# Counting trapped ions with the Margolus–Levitin bound

A register holds an unknown number $N\ge 2$ of trapped ions, each a qubit with states $|0\rangle$ and $|1\rangle$. Two readings will determine $N$, the level spacing and the mean energy. At each prompt, write down your answer before reading on.

## Model and data

All states and energies refer to the frame rotating with the oscillator that prepares and reads the qubits. In this frame, take

$$H=\hbar\omega\sum_{j=1}^{N}|1\rangle\langle 1|_j ,$$

with an unknown detuning $\omega>0$ common to all ions. The levels are $k\hbar\omega$, where $k$ counts the ions in $|1\rangle$. The model assumes unitary evolution and ideal preparation and readout. The register starts in either the Greenberger–Horne–Zeilinger (GHZ) state or a product state:

$$|G\rangle=\frac{|0\cdots0\rangle+|1\cdots1\rangle}{\sqrt2},\qquad |\Pi\rangle=\left(\frac{|0\rangle+|1\rangle}{\sqrt2}\right)^{\otimes N}.$$

The return probability of an initial state $|\psi\rangle$ is $P(t)=|\langle\psi|e^{-iHt/\hbar}|\psi\rangle|^2$. Its first zero at $t>0$ is the orthogonalisation time $t_\perp$.

The following readings are made for this exercise and rounded as data are.

| State | Quantity | Reading |
|---|---|---|
| GHZ | orthogonalisation time $t_G$ | 0.597 ± 0.005 ms |
| Product | return probability $P_\tau$ at $\tau$ = 1.10 ms | 0.30 ± 0.01 |

The errors $\sigma_t$ and $\sigma_P$ are independent standard deviations, and $\tau$ is taken as free of error.

## Step 1: What does a zero reveal?

For this step and the next, let $H$ be any time-independent Hamiltonian with distinct discrete levels $E_0<E_1<\dots$. A normalised pure state has total weight $p_n$ on level $n$, and its mean energy above the ground level, $E=\langle H\rangle-E_0$, is assumed finite. Then $P=|S|^2$, with

$$S(t)=\sum_n p_n e^{-ix_n},\qquad x_n=\frac{(E_n-E_0)t}{\hbar}\ge0 .$$

To connect $S$ with $E$, introduce

$$f(x)=\cos x-1+\frac{2}{\pi}(x+\sin x).$$

**Predict.** What sign does $f$ have for $x\ge0$, and where does it vanish?

Substitution gives $f(0)=f(\pi)=0$. The derivative is

$$f'(x)=2\cos\frac x2\left(\frac2\pi\cos\frac x2-\sin\frac x2\right).$$

On $(0,\pi)$ it changes sign once, from positive to negative, so $f>0$ there. Beyond $\pi$, put $x=\pi+y$ with $y>0$:

$$f(\pi+y)=(1-\cos y)+\frac2\pi(y-\sin y)>0 .$$

Hence $\cos x\ge1-\frac2\pi(x+\sin x)$ for $x\ge0$, with equality at $0$ and $\pi$ and nowhere else.

**Predict.** Average $f(x_n)$ with the weights $p_n$. Which terms survive when $S=0$?

The cosines average to $\operatorname{Re}S$, the sines to $-\operatorname{Im}S$, and the $x_n$ to $Et/\hbar$:

$$\sum_n p_nf(x_n)=\operatorname{Re}S-1+\frac2\pi\left(\frac{Et}{\hbar}-\operatorname{Im}S\right).$$

At $t_\perp$ both parts of $S$ vanish. Since $f\ge0$,

$$t_\perp=\frac{\pi\hbar}{2E}\left[1+\sum_n p_nf(x_n)\right]\ge\frac{\pi\hbar}{2E}.\tag{1}$$

This is the **Margolus–Levitin bound**. Read backwards, it turns the first datum into a lower limit on the GHZ energy, $E/h\ge1/(4t_G)$, where $h=2\pi\hbar$. The limit requires no knowledge of $N$ or $\omega$.

## Step 2: When is the limit the value?

**Predict.** Which states give equality in (1)?

Every term $p_nf(x_n)$ must vanish, so each occupied level has $x_n=0$ or $x_n=\pi$. That leaves the ground level and one excited level. The condition $S=0$ then makes their weights equal.

Conversely, an equal superposition of the ground level and a level $\varepsilon$ above it has $P=\cos^2(\varepsilon t/2\hbar)$ and $E=\varepsilon/2$. Thus $t_\perp=\pi\hbar/\varepsilon$, and the bound is attained.

For a time-independent Hamiltonian and a finite energy standard deviation $\Delta E$, the Mandelstam–Tamm theorem states that

$$t_\perp\ge\frac{\pi\hbar}{2\Delta E}.$$

The superposition just found has $\Delta E=\varepsilon/2=E$. Both bounds are therefore attained together if and only if the state is an equal superposition of the ground level and one excited level.

The GHZ state has this form, with $\varepsilon=N\hbar\omega$. Consequently

$$t_G=\frac{\pi}{N\omega},\qquad E=\frac{\pi\hbar}{2t_G},\qquad \frac{\sigma_E}{E}=\frac{\sigma_t}{t_G},\tag{2}$$

where errors, here and below, are propagated to first order. The first inferred parameter is $E/h$ = 418.8 ± 3.5 Hz.

## Step 3: Separating the number from the detuning

**Predict.** The GHZ signal depends on $N$ and $\omega$ through their product. Does the product state carry different information?

Its weights are binomial, $p_k=2^{-N}\binom Nk$. They give $E=N\hbar\omega/2$, the same as for the GHZ state, but $\Delta E=\sqrt N\,\hbar\omega/2$. Its amplitude factorises:

$$S(t)=\left(\frac{1+e^{-i\omega t}}{2}\right)^N,\qquad P(t)=\cos^{2N}\frac{\omega t}{2}.$$

Eliminate $\omega$ with (2), and define

$$a=\frac{\pi\tau}{2t_G},\qquad \theta=\frac{\omega\tau}{2}=\frac aN .$$

The data give $a$ = 2.894. Since $a<\pi$ and $N\ge2$, the angle satisfies $0<\theta<\pi/2$. The second reading becomes an equation for $N$:

$$\ln P_\tau=2N\ln\cos\frac aN .\tag{3}$$

**Predict.** Can two values of $N$ solve it?

Treat $N$ as continuous. At fixed $a$, the derivative of the right side is $2g$, where

$$g=\ln\cos\theta+\theta\tan\theta .$$

This function vanishes at $\theta=0$ and has derivative $\theta/\cos^2\theta>0$. So $g>0$, the right side of (3) increases with $N$, and there is at most one solution.

Solving numerically gives $N$ = 7.16, with $\theta$ = 0.404 and $g$ = 0.0890. Equation (2) then gives $\omega/2\pi$ = 117.0 Hz.

## Step 4: Carrying the errors through

Vary both readings in (3), using $\delta a=-a\,\delta t_G/t_G$:

$$\frac{\delta P_\tau}{P_\tau}=2g\,\delta N+2a\tan\theta\,\frac{\delta t_G}{t_G}.$$

Solving for the change in $N$ gives

$$\delta N=\frac{1}{2g}\frac{\delta P_\tau}{P_\tau}-\frac{a\tan\theta}{g}\frac{\delta t_G}{t_G}.\tag{4}$$

Independent errors add in quadrature:

$$\sigma_N^2=\left(\frac{\sigma_P}{2gP_\tau}\right)^2+\left(\frac{a\tan\theta}{g}\frac{\sigma_t}{t_G}\right)^2 .$$

The probability contributes 0.19 and the time 0.12, so $N$ = 7.16 ± 0.22. The probability reading is the larger source of error.

**Predict.** Suppose $t_G$ is read too long. Does the inferred $\omega=\pi/(Nt_G)$ come out too low?

The inferred $N$ moves as well. Insert (4) into $\delta\omega/\omega=-\delta N/N-\delta t_G/t_G$, and use $a=N\theta$ and the definition of $g$:

$$\frac{\delta\omega}{\omega}=-\frac{1}{2gN}\frac{\delta P_\tau}{P_\tau}+\frac{-\ln\cos\theta}{g}\frac{\delta t_G}{t_G}.$$

The last coefficient is positive, here 0.945. The inferred detuning comes out too **high**, because $N$ falls by a larger fraction than $t_G$ rises. Adding the two contributions in quadrature gives $\omega/2\pi$ = 117.0 ± 3.2 Hz.

## Step 5: Using the integer

**Predict.** What happens to the error in $\omega$ once $N$ is required to be a whole number?

The nearest integer is 7. Its lower and upper neighbours lie 5.2 and 3.8 standard deviations from the continuous estimate, so we adopt $N$ = 7. With this value, (3) returns $P_\tau$ = 0.292, within one standard deviation of the reading.

The return probability of the product state at $\tau$ = 1.10 ms is plotted against $N$ from (3), with $a$ = 2.894 held fixed by the GHZ reading and the whole numbers marked as points. The curve rises steadily and crosses the narrow band between the horizontal lines, $P_\tau$ = 0.30 ± 0.01, around $N$ = 7.16. Only the point at $N$ = 7 falls inside this band; its two neighbours lie well outside.

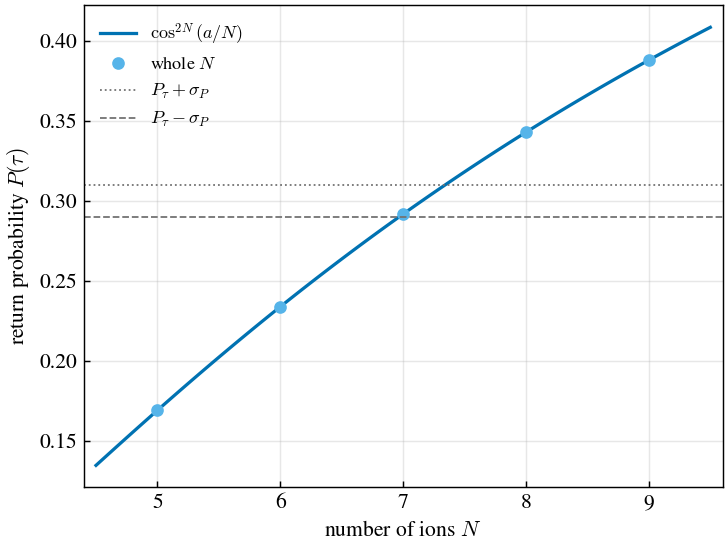

With $N$ fixed, (2) gives $\delta\omega/\omega=-\delta t_G/t_G$. The probability error drops out, the timing coefficient changes sign, and the uncertainty shrinks:

$\omega/2\pi$ = 119.6 ± 1.0 Hz.

## Step 6: Comparing the two states

**Predict.** The two states have the same mean energy. When does the product state become orthogonal to its initial state?

The first zero of $\cos^{2N}(\omega t/2)$ is at $\pi/\omega=Nt_G$. The inferred parameters give the following values, each with a relative error of 0.84 % at the adopted $N$.

| Quantity | GHZ state | Product state |
|---|---|---|
| $E/h$ (Hz) | 419 | 419 |
| $\Delta E/h$ (Hz) | 419 | 158 |
| Margolus–Levitin bound (ms) | 0.597 | 0.597 |
| Mandelstam–Tamm bound (ms) | 0.597 | 1.58 |
| $t_\perp$ (ms) | 0.597 | 4.18 |

Equation (1) accounts for the delay. At $t=\pi/\omega$, level $k$ has $x_k=k\pi$ and

$$f(k\pi)=(-1)^k-1+2k,$$

which is positive for $k\ge2$. Its binomial average is $N-1$, so the bracket in (1) equals $N$. The GHZ state attains both bounds, while the product state takes $N$ times the Margolus–Levitin time and $\sqrt N$ times its own Mandelstam–Tamm time.